\paragraph{What is counted.}
A pull-down network is a finite graph whose edges are nMOS transistors and which has two marked nodes, its terminals: ground and the output. The inputs form a vector $x=(x_1,\dots,x_n)$ of zeros and ones, a bar denotes the complement, and $\oplus$ denotes addition modulo 2. The derivation rests on three premises.
\begin{enumerate}
\item A transistor is a switch that conducts in both directions when its gate is at logic 1 and blocks when its gate is at logic 0.
\item Each gate is driven by a literal, that is, by some $x_i$ or $\bar x_i$. Both polarities are supplied from outside, each may drive any number of gates, and their drivers are not counted.
\item The network conducts on $x$ if a path of conducting transistors joins its terminals, and blocks otherwise. Its size $L$ is the number of its transistors, load devices excluded.
\end{enumerate}

\paragraph{Odd or even makes no difference.}
Define the running parities
\begin{equation}
s_0=0,\qquad s_k=s_{k-1}\oplus x_k\quad (k=1,\dots,n).
\label{eq:running}
\end{equation}
An odd-parity network conducts when $s_n=1$ and blocks when $s_n=0$; an even-parity network does the reverse. Exchanging $x_1$ and $\bar x_1$ on all gates turns one kind into the other and leaves the graph unchanged. A bound on the size of one kind therefore holds for both.

\paragraph{What series-parallel means.}
A single transistor is a series-parallel network. Two series-parallel networks $N_1$ and $N_2$ with no common node or transistor give a new one in either of two ways: in parallel, by joining their terminals in pairs, or in series, by joining one terminal of $N_1$ to one of $N_2$ and keeping the other two as terminals. The class consists of the networks obtained by finitely many such steps.

A path between the terminals that repeats no node stays inside one part of a parallel connection, and it crosses both parts of a series connection. Let $f$, $f_1$ and $f_2$ equal 1 when the whole network and its respective parts conduct, and 0 when they block. Then
\begin{equation}
f_{\mathrm{parallel}}=f_1\vee f_2,\qquad
f_{\mathrm{series}}=f_1\wedge f_2,\qquad
L=L_1+L_2 .
\label{eq:compose}
\end{equation}
A series-parallel network is thus a formula in AND and OR, with one transistor for each occurrence of a literal.

\paragraph{The statement that the induction needs.}
Call two input vectors neighbours if they differ in a single position. For disjoint sets $A$ and $B$ of input vectors, let $E(A,B)$ be the number of pairs $(a,b)$ of neighbours with $a\in A$ and $b\in B$. Say that a network separates $A$ from $B$ if it conducts on every member of $A$ and blocks on every member of $B$. Khrapchenko's inequality states that a series-parallel network of size $L$ which separates $A$ from $B$ obeys
\begin{equation}
E(A,B)^2\le L\,|A|\,|B| ,
\label{eq:khr}
\end{equation}
where $|A|$ is the number of members of $A$. The two sets need not cover all inputs, so the inequality can be applied to a part of a network together with a subset of the vectors. If either set is empty, both sides vanish. The proof is by induction on $L$, for all pairs of sets at once.

\paragraph{The first step: one transistor.}
Let the gate be driven by $x_i$ or $\bar x_i$. This literal is 1 throughout $A$ and 0 throughout $B$, so every member of $A$ differs from every member of $B$ in position $i$. Two neighbours taken from $A$ and $B$ must then agree in all other positions. Each vector has at most one neighbour in the opposite set, namely the vector obtained by flipping bit $i$. Hence $E\le|A|$ and $E\le|B|$, and the product of these two inequalities is \eqref{eq:khr} with $L=1$.

\paragraph{A parallel connection divides the conducting set.}
Both parts block on every member of $B$, since otherwise the whole would conduct. On every member of $A$ at least one part conducts. Let $A_1$ contain the members of $A$ on which $N_1$ conducts, and let $A_2$ contain the rest. A vector on which both parts conduct goes into $A_1$ and is counted once. Then $N_1$ separates $A_1$ from $B$, and $N_2$ separates $A_2$ from $B$.

Each pair of neighbours has its first member in one of the two disjoint sets $A_1$ and $A_2$, so the pair counts add. Both parts are smaller than the whole, and the induction hypothesis gives
\begin{equation}
E(A,B)=E(A_1,B)+E(A_2,B)
\le\sqrt{|B|}\left(\sqrt{L_1|A_1|}+\sqrt{L_2|A_2|}\right).
\label{eq:parallel}
\end{equation}
For non-negative $u_1$ and $u_2$, expansion of the squares yields
\begin{equation}
(L_1+L_2)(u_1+u_2)-\left(\sqrt{L_1u_1}+\sqrt{L_2u_2}\right)^2
=\left(\sqrt{L_1u_2}-\sqrt{L_2u_1}\right)^2\ge0 .
\label{eq:lagrange}
\end{equation}
Square \eqref{eq:parallel} and use \eqref{eq:lagrange} with $u_1=|A_1|$ and $u_2=|A_2|$. Since $u_1+u_2=|A|$ and $L_1+L_2=L$, the result is \eqref{eq:khr}.

\paragraph{A series connection divides the blocking set.}
Now both parts conduct on every member of $A$, and at least one blocks on each member of $B$. Let $B_1$ contain the members of $B$ on which $N_1$ blocks, and let $B_2$ contain the rest. Then $N_1$ separates $A$ from $B_1$, and $N_2$ separates $A$ from $B_2$, so that
\begin{equation}
E(A,B)=E(A,B_1)+E(A,B_2)
\le\sqrt{|A|}\left(\sqrt{L_1|B_1|}+\sqrt{L_2|B_2|}\right).
\label{eq:series}
\end{equation}
Squaring and using \eqref{eq:lagrange} with $u_1=|B_1|$ and $u_2=|B_2|$ gives \eqref{eq:khr} again. Every series-parallel network with $L>1$ is a parallel or a series connection of two smaller ones, so the induction is complete.

\paragraph{Where the square comes from.}
For an odd-parity network, take $A$ to be all vectors with $s_n=1$ and $B$ all vectors with $s_n=0$. Flipping the first bit maps $A$ one-to-one onto $B$, so each set holds half of the $2^n$ vectors. Flipping any one bit changes the parity, so all $n$ neighbours of a member of $A$ lie in $B$. Therefore
\begin{equation}
|A|=|B|=2^{n-1},\qquad E(A,B)=n\,2^{n-1},
\label{eq:cube}
\end{equation}
and \eqref{eq:khr} becomes
\begin{equation}
L\ge\frac{E(A,B)}{|A|}\,\frac{E(A,B)}{|B|}=n^2 .
\label{eq:bound}
\end{equation}
One factor $n$ counts the single-bit changes that turn a conducting network off, and the other counts those that turn a blocking network on. The bound holds for every series-parallel parity network under the three premises, however its formula is factored.

\paragraph{How closely the bound can be met.}
For a group $U$ of inputs and $p\in\{0,1\}$, let $f_U^{\,p}$ be 1 when the parity of the group is $p$, and 0 otherwise. For a single input these two functions are its two literals. For disjoint groups $U$ and $V$, distinguishing the two parities of $U$ gives
\begin{equation}
f_{U\cup V}^{\,p}=\left(f_U^{\,0}\wedge f_V^{\,p}\right)\vee\left(f_U^{\,1}\wedge f_V^{\,1-p}\right).
\label{eq:split}
\end{equation}
By \eqref{eq:compose} this is a series-parallel construction. Its size $T$ is the same for both values of $p$ and obeys $T_{U\cup V}=2T_U+2T_V$, with $T=1$ for a single input. Each split doubles the number of transistors belonging to every input in the group, so an input that stands alone after $d$ splits drives $2^d$ transistors through its two literals.

Write $n=2^m+r$ with integers $m\ge0$ and $0\le r<2^m$. Take a complete binary tree of splits with depth $m$ and split $r$ of its leaves once more. This leaves $2^m-r$ inputs at depth $m$ and $2r$ inputs at depth $m+1$, whence
\begin{equation}
T=(2^m-r)\,2^m+2r\,2^{m+1}=4^m+3r\,2^m .
\label{eq:balanced}
\end{equation}
For $r=0$ this equals $n^2$, so the minimum series-parallel size is $n^2$ whenever $n$ is a power of two. For general $n$ put $t=r/2^m$. Then
\begin{equation}
\frac{T}{n^2}=\frac{1+3t}{(1+t)^2}=\frac98-\frac{(3t-1)^2}{8(1+t)^2}\le\frac98 ,
\label{eq:ratio}
\end{equation}
and the minimum series-parallel size lies between $n^2$ and $\tfrac98n^2$ for every $n$.

\paragraph{The ladder, node by node.}
Keep the three premises and drop the restriction to series-parallel graphs. Take nodes $(k,p)$ with level $k=0,\dots,n$ and $p\in\{0,1\}$, and let $(0,0)$ be ground. Section $k$, for $k=1,\dots,n$, joins level $k-1$ to level $k$ by four transistors, two for each value of $p$:
\begin{equation}
\begin{array}{ll}
(k-1,p)\ \text{to}\ (k,p), & \text{gate } \bar x_k,\\[2pt]
(k-1,p)\ \text{to}\ (k,1-p), & \text{gate } x_k .
\end{array}
\label{eq:ladder}
\end{equation}
Delete the node $(0,1)$ together with its two transistors. Section 1 then has two transistors and each later section has four. For either value of $x_k$, a conducting transistor of section $k$ joins a node $(k-1,p)$ to the node $(k,p\oplus x_k)$. By \eqref{eq:running}, the nodes $(0,s_0),(1,s_1),\dots,(n,s_n)$ therefore form a conducting path that starts at ground.

\paragraph{Why no path sneaks backwards.}
Transistors conduct in both directions, so paths that rise and fall through the levels must also be considered. For a fixed input vector, give each node the label
\begin{equation}
\lambda(k,p)=p\oplus s_k .
\label{eq:label}
\end{equation}
The two ends of a conducting transistor carry the same label, because
\begin{equation}
\lambda(k,p\oplus x_k)=p\oplus x_k\oplus s_{k-1}\oplus x_k=\lambda(k-1,p).
\label{eq:invariant}
\end{equation}
The label is thus constant along any conducting path, whatever its direction. Ground has label 0, so no node with label 1 is connected to it. The nodes with label 0 are the nodes $(k,s_k)$ of the path already found. Consequently $(k,p)$ is connected to ground when $p=s_k$ and is isolated from ground when $p\ne s_k$.

\paragraph{One output or two.}
With both top nodes kept, $(n,0)$ is grounded for even parity and $(n,1)$ for odd parity. For a network with a single output, delete the unwanted top node and its transistors. Deletion creates no new path, and the path to the retained node does not pass through the deleted one. For $n\ge2$ the last section is distinct from the first, and the deletion removes two transistors. The sizes with two outputs and with one are
\begin{equation}
L_{\mathrm{two}}=2+4(n-1)=4n-2,\qquad
L_{\mathrm{one}}=4n-4\quad(n\ge2).
\label{eq:count}
\end{equation}
Thus $4n-4$ transistors suffice for an $n$-input parity network with $n\ge2$.

\paragraph{Why the two results do not conflict.}
Subtracting the ladder size from the bound gives
\begin{equation}
n^2-(4n-4)=(n-2)^2 .
\label{eq:gap}
\end{equation}
For $n=2$ the single-output ladder consists of two parallel branches, each of two transistors in series, and it meets the bound. For $n\ge3$ it is smaller than \eqref{eq:bound} allows, which proves that it is not series-parallel. The induction, which requires a decomposition into disjoint parts all the way down to single transistors, does not apply to it.

The ladder evaluates \eqref{eq:split} with $U$ the first $k-1$ inputs and $V$ the input $x_k$. Each of the functions $f_U^{\,0}$ and $f_U^{\,1}$ is present at one node and feeds two transistors of the next section, so a further input costs four transistors. The series-parallel construction with the same order of splits needs a separate copy for each use. Its size obeys $T_k=2T_{k-1}+2$ with $T_1=1$, and induction gives
\begin{equation}
T_n=3\cdot2^{n-1}-2 .
\label{eq:unfolded}
\end{equation}
Sharing the nodes turns this exponential count into the linear count \eqref{eq:count}.

The saving from sharing the nodes is seen in the figure, which plots the single-output sizes \eqref{eq:unfolded}, \eqref{eq:balanced} and \eqref{eq:count} with the bound \eqref{eq:bound} on a logarithmic scale; only whole values of $n$ describe networks. All four agree at $n=2$, after which the balanced construction stays close to the bound, touching it at powers of two, while the ladder falls ever further below it. At $n=8$, splitting off one input at a time takes 382 transistors, balanced splits take 64, and the ladder takes 28.

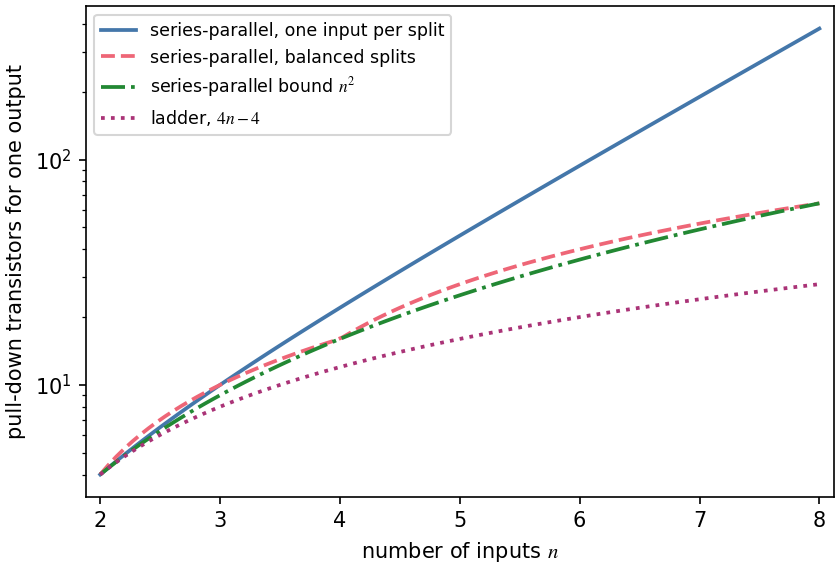

\paragraph{Sharing does not shorten the stack.}
Suppose that a conducting path between the terminals of a parity network contained no transistor driven by $x_i$ or $\bar x_i$. Flipping $x_i$ would leave the path conducting while changing the parity, which is a contradiction. Every such path therefore contains at least $n$ transistors, whatever the graph.

In the ladder, the conducting transistors with label 0 form one unbranched chain of $n$ transistors. In the construction \eqref{eq:split}, at most one of the two parallel branches conducts, and it consists of two smaller parity networks in series. By induction, a conducting network of this kind also has a single path between its terminals, and that path has $n$ transistors. If each conducting transistor is modelled as a resistor $R_{\mathrm{on}}$, both networks have the on-resistance $nR_{\mathrm{on}}$.

\paragraph{From the network to the cell.}
A cascode voltage-switch logic cell has two outputs, $Q$ and $\bar Q$, of which the pull-down circuit grounds one for each input vector. Each output is joined to the supply by a pMOS load whose gate is the other output and which conducts when that gate is low. Assume that a conducting pull-down path is strong enough to drive its output low against the load. The low output then turns on the opposite load, which raises the ungrounded output and thereby turns off the first load.

With the ladder, take $Q$ at $(n,0)$ and $\bar Q$ at $(n,1)$, so that $Q=s_n$. In the settled state the conducting load feeds nodes with label 1, and by \eqref{eq:invariant} no conducting path leads from the supply to ground. If the cell is built instead from two series-parallel networks that share no transistor, \eqref{eq:bound} applies to each. Including the two loads, the cell sizes and their difference are
\begin{equation}
M_{\mathrm{sp}}\ge2n^2+2,\qquad
M_{\mathrm{lad}}=4n,\qquad
M_{\mathrm{sp}}-M_{\mathrm{lad}}\ge2(n-1)^2 .
\label{eq:cell}
\end{equation}

\paragraph{From the count to the input energy.}
Model each pull-down gate as a constant capacitance $C_g$ to ground, driven between 0 and the supply voltage $V_{DD}$. A rising edge draws the charge $C_gV_{DD}$, and hence the energy $C_gV_{DD}^2$, from the supply; a falling edge draws none. Let successive input vectors be independent and uniformly distributed, with each literal changing at most once per vector. A literal rises if its old value is 0 and its new value is 1, which has probability $1/4$. For $L_{\mathrm{tot}}$ pull-down transistors, the mean energy per input vector spent on charging their gates is
\begin{equation}
W=\tfrac14\,L_{\mathrm{tot}}\,C_gV_{DD}^2 .
\label{eq:energy}
\end{equation}

\paragraph{Numerical illustration: the four-input cell.}
For $n=4$, equation \eqref{eq:cube} gives $|A|=|B|=8$ and $E=32$, so each series-parallel network needs at least 16 transistors. With juxtaposition standing for AND, the balanced construction reaches this size:
\begin{equation}
f^{\,1}=(x_1\bar x_2\vee\bar x_1x_2)(x_3x_4\vee\bar x_3\bar x_4)
\vee(x_1x_2\vee\bar x_1\bar x_2)(x_3\bar x_4\vee\bar x_3x_4).
\label{eq:four}
\end{equation}
Its first parallel branch conducts on a set $A_1$ of 4 vectors, which form 16 pairs of neighbours with $B$. Inequality \eqref{eq:khr} demands 8 transistors for that branch, which is the number it has. Equations \eqref{eq:count} and \eqref{eq:cell} complete the comparison:
\begin{center}
\begin{tabular}{lcc}
\hline
Transistors & Series-parallel minimum & Ladder\\
\hline
Pull-down, one output & 16 & 12\\
Pull-down, two outputs & 32 & 14\\
Cell with both loads & 34 & 16\\
\hline
\end{tabular}
\end{center}

For the input $x=(1,0,1,1)$, the ladder conducts from ground through $(1,1)$, $(2,1)$ and $(3,0)$ to $(4,1)$, so $\bar Q$ is low. The other chain runs from $(4,0)$ through $(3,1)$ and $(2,0)$ and ends at $(1,0)$, whose transistor to ground is off. Hence $Q=1$, the parity of this input. The grounded output sees $4R_{\mathrm{on}}$ in either design.

Take a model cell with an assumed gate capacitance of 0.1 fF and an assumed supply of 0.8 V. Equation \eqref{eq:energy} gives 0.512 fJ per input vector for the two series-parallel networks and 0.224 fJ for the ladder. In this model the shared nodes save 18 transistors and reduce the gate-charging energy to 0.4375 of its series-parallel value, at the same on-resistance.